# Setting up a cold magnetic-field sensor

## The exercise

A thin film of amorphous indium zinc oxide, with a sheet resistance of 2 kΩ, is to serve as a magnetic-field sensor. Near absolute zero, its conductance rises when a field is applied perpendicular to it.

The cause is interference. An electron wave can travel round a closed loop in either direction. The two waves return in step, which makes the electron more likely to come back to its starting point and so lowers the conductance. A magnetic field puts the two waves out of step and removes this hindrance.

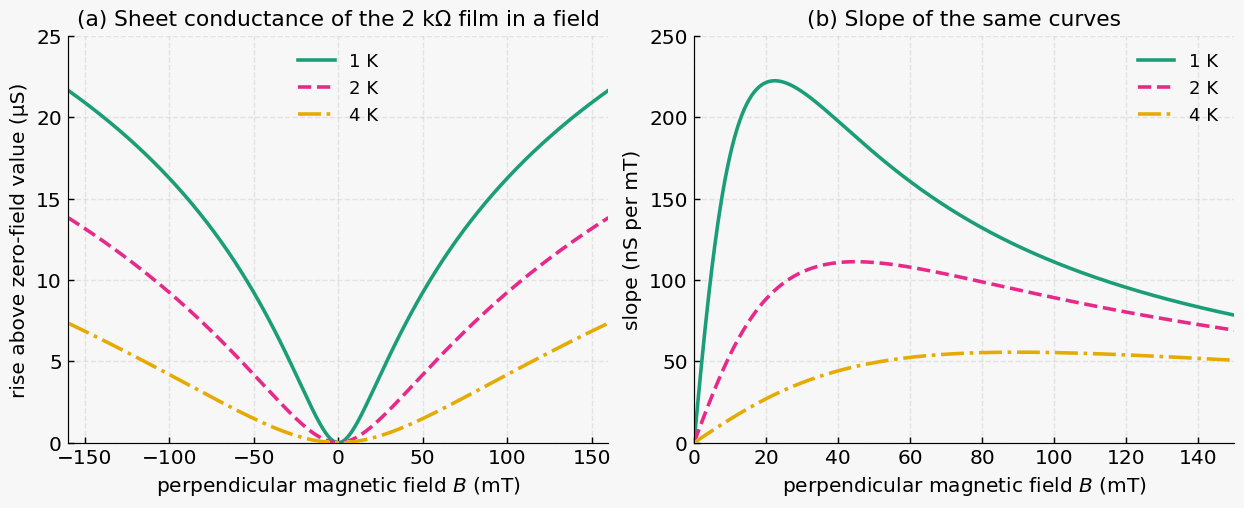

The curves were calculated from a model of this interference, using typical material values. The sheet resistance and the electrons' diffusion constant are kept the same at all temperatures, and effects of electron spin are left out.

A permanent magnet supplies a steady bias field. The signal then moves the total field by up to 20 mT either side of the bias. Over this whole 40 mT range, the slope must stay at or above 90% of the greatest slope available at the working temperature.

1. Which of the three drawn temperatures meet the requirement? Which of these gives the greatest peak slope?
2. The refrigerator can hold any temperature from 1 K to 4 K. Choose the temperature and bias field that give the greatest peak slope while still meeting the requirement. Allow for an error of 1 mT in each field you read.
3. By how much does the sheet conductance change over the full 40 mT range? If the signal range were doubled to 80 mT and the sensor set up afresh by the same rule, what would happen to this change?

## Worked solution

### 1. Measure the usable bands

In panel (b), compare each peak with the horizontal grid line just below it: 200 for the solid curve, 100 for the dashed one and 50 for the dash-dotted one. In each case the line lies at about 90% of the peak height, so it marks the limit we need.

The solid curve is above its line from about 13 to 39 mT. This band is only 26 mT wide, so 1 K fails. The dashed curve is above its line from about 26 to 78 mT, a width of 52 mT, so 2 K passes. The dash-dotted curve rises through its line near 53 mT and has barely come back to it at the right-hand edge, so 4 K passes easily.

Of the two that pass, 2 K has the higher peak and is the better choice.

### 2. Find the best temperature between the curves

Follow the three peaks in panel (b). Each doubling of the temperature doubles the field at which the peak occurs and halves its height. The edges of the usable band move in the same proportion as the peak.

There is a physical reason for this. Thermal voltage noise in the film gradually destroys the electrons' phase memory. At fixed sheet resistance, the memory time is proportional to $1/T$, where $T$ is the temperature. During a time $t$, a diffusing electron explores an area proportional to $t$. A colder film therefore has larger interfering loops, and a smaller field is enough to put their waves out of step. All field scales are proportional to $T$.

The usable band is thus about $26\,T$ wide, in mT with $T$ in kelvin. Allowing for an error of 1 mT at each edge, take the safer width $24\,T$:

$$24\,T = 40 \quad\Rightarrow\quad T = 1.67\ \text{K}.$$

Round up to **1.7 K**. The band then runs from $13\times1.7\approx22$ mT to $39\times1.7\approx66$ mT. Its middle gives the bias field, **44 mT**, and the signal covers 24 to 64 mT.

For the peak slope, read the top of the solid curve and divide by 1.7. The result is about 130 nS per mT, some 18% more than at 2 K.

The best bias is not the field of steepest slope, which would be about 38 mT at 1.7 K. Each curve in panel (b) climbs quickly and falls slowly, so the usable band extends further above the peak than below it. With a bias of 38 mT, the signal would reach down to 18 mT. This corresponds to $18/1.7\approx10.6$ mT on the solid curve, where the slope is only about four-fifths of its maximum.

### 3. Find the output

Panel (a) has no curve for 1.7 K, but the solid curve can stand in for it. When the temperature changes, the slope shrinks by the same factor as the field scale stretches. The *rise* in conductance therefore depends only on $B/T$, where $B$ is the field.

The ends of the signal range correspond to $24/1.7\approx14$ mT and $64/1.7\approx38$ mT on the solid curve. The rises there are a little under 2 µS and a little under 7 µS, so the output changes by about **5 µS**. The whole film has a sheet conductance of $1/(2\ \text{k}\Omega)=500$ µS, so the electronics must measure a change of about 1%.

For an 80 mT range, double both settings: 3.4 K and 88 mT. The values of $B/T$ at the two ends are unchanged, so **the output change is still about 5 µS**. You can test this on the dash-dotted curve in panel (a) by comparing its heights at 56 and 150 mT.

Cooling this film makes each millitesla count for more, but it narrows the usable range in the same proportion. The signal range therefore sets the temperature: run the film as cold as that range allows.